LECTURER: The sample is a model GaN film: an isotropic, ohmic sheet without magnetic field, cut as a square of side L = 10 mm. Point contacts sit at the midpoints of the sides: A bottom, B right, C top, D left. Current I enters at A and leaves at B, and R = (V_D − V_C)/I. The sheet resistance Rs is an assumed 400 Ω per square. In a square patch of side b = 2.5 mm at the corner between D and A it is higher by an assumed δRs = 40 Ω per square. What is δR to first order?

STUDENT: Here is my attempt.

WRONG ATTEMPT
(1) Dissipated power gives I²R = ∫ Rs J² dA, with J the sheet current density.
(2) At fixed I, the first-order change of J adds nothing to this integral, so δR = (1/I²) ∫ δRs J² dA.
(3) Integrating over the patch gives δR = +0.506 Ω.
END OF WRONG ATTEMPT

STUDENT: More resistance, more voltage. What gives it away?

LECTURER: Raise Rs everywhere by a fraction f. The current pattern stays the same and every voltage grows by f, so δR must be fR. For the uniform square, van der Pauw's theorem and fourfold symmetry give R = Rs ln 2/π, which is finite. Your formula gives (f/I²) ∫ Rs J² dA. Near A, J = I/(πr), so the half-ring from r = a to r = ρ contributes f Rs ln(ρ/a)/π. That diverges as a → 0.

STUDENT: Blame the point contacts. Give them a finite size, and my corner is nowhere near them.

LECTURER: Then the integral is finite, but it still equals the wrong quantity. The source delivers the power I(V_A − V_B), so ∫ Rs J² dA = I(V_A − V_B). Line (1) is the faulty line: it puts the two-terminal resistance in place of (V_D − V_C)/I.

STUDENT: So what replaces J²?

LECTURER: A second current pattern. Let J' be the sheet current density in the original sheet when I' enters at D and leaves at C. Let J₁ and R₁ belong to the changed sheet, with I again from A to B. There (Rs + δRs)J₁ = −∇φ₁. Since J' has no divergence and crosses the edge only at D and C,

∫ (Rs + δRs) J₁·J' dA = −∮ φ₁ J'·n dl = I'(φ₁(D) − φ₁(C)) = I I' R₁,

where n is the outward normal. Now exchange the roles. With Rs J' = −∇φ',

∫ Rs J'·J₁ dA = I(φ'(A) − φ'(B)).

Setting δRs = 0 turns J₁ into J and R₁ into R. The two lines then give

R = (1/(I I')) ∫ Rs J·J' dA, and I(φ'(A) − φ'(B)) = I I' R.

Subtracting the second line from the first gives

R₁ − R = (1/(I I')) ∫ δRs J₁·J' dA.

No term has been dropped so far. Since J₁ differs from J by terms of order δRs, to first order

δR = (1/(I I')) ∫ δRs J·J' dA.

STUDENT: A dot product can be negative. Adding resistance cannot lower a resistance!

LECTURER: It can lower a four-terminal one. Take a ring of resistors r₁ (AB), r₂ (BC), r₃ (CD), r₄ (DA). The current through r₃ is I r₁/(r₁ + r₂ + r₃ + r₄), so

(V_D − V_C)/I = r₁r₃/(r₁ + r₂ + r₃ + r₄).

Raising r₄ lowers it.

STUDENT: That is a ring. Show me the film.

LECTURER: Put the origin at the resistive corner, with x and y in units of L, and write φ = Rs I u. Reflecting the contacts in the edges gives rows of sources and columns of sinks. Keeping the nearest ones, up to a constant,

u(x,y) = (y² − x²)/2 − (1/2π) Σₙ ln[cosh 2π(y − 2n) + cos 2πx] + (1/2π) Σₘ ln[cosh 2π(x − m) + cos 2πy],

with n = −1, 0, 1 and m = −1, 1. The quadratic term cancels the uniform flux that the images send through the far edges. As a check, u(D) − u(C) = 0.22064, while ln 2/π = 0.22064.

Exchanging x and y swaps A with D and B with C, so the second pattern has u'(x,y) = u(y,x). Near the corner u is harmonic and even in x and in y, so its leading variation is κ(x² − y²)/2, with κ = 2.19. The exchange reverses its sign. Hence J'/I' = −J/I to leading order, and the weight there is negative.

STUDENT: And over the whole patch?

LECTURER: With J = −(I/L)∇u and J' = −(I'/L)∇u',

δR = δRs ∫∫ ∇u·∇u' dx dy = −0.0106 δRs = −0.422 Ω,

where x and y each run from 0 to b/L. Your weight gave ∫∫ |∇u|² dx dy = 0.0126, hence the positive shift.

The correct weight ∇u·∇u' dips below zero and is still negative at the far corner of the patch, while your |∇u|² rises from the start. Both are plotted along the diagonal x = y, from the resistive corner to the centre of the film, for L = 10 mm, and the vertical line marks the patch side b = 2.5 mm. Only beyond the patch does the correct weight turn positive, and at the centre the two curves meet.

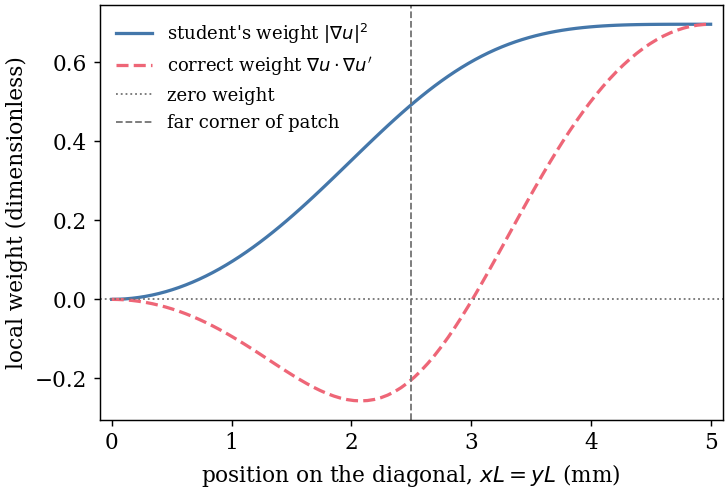

STUDENT: So I missed by a sign?

LECTURER: By sign and magnitude. Your δR is too high by 0.928 Ω, which is 1.05 % of the unperturbed R = 88.3 Ω. In this model the resistive corner lowers the measured resistance.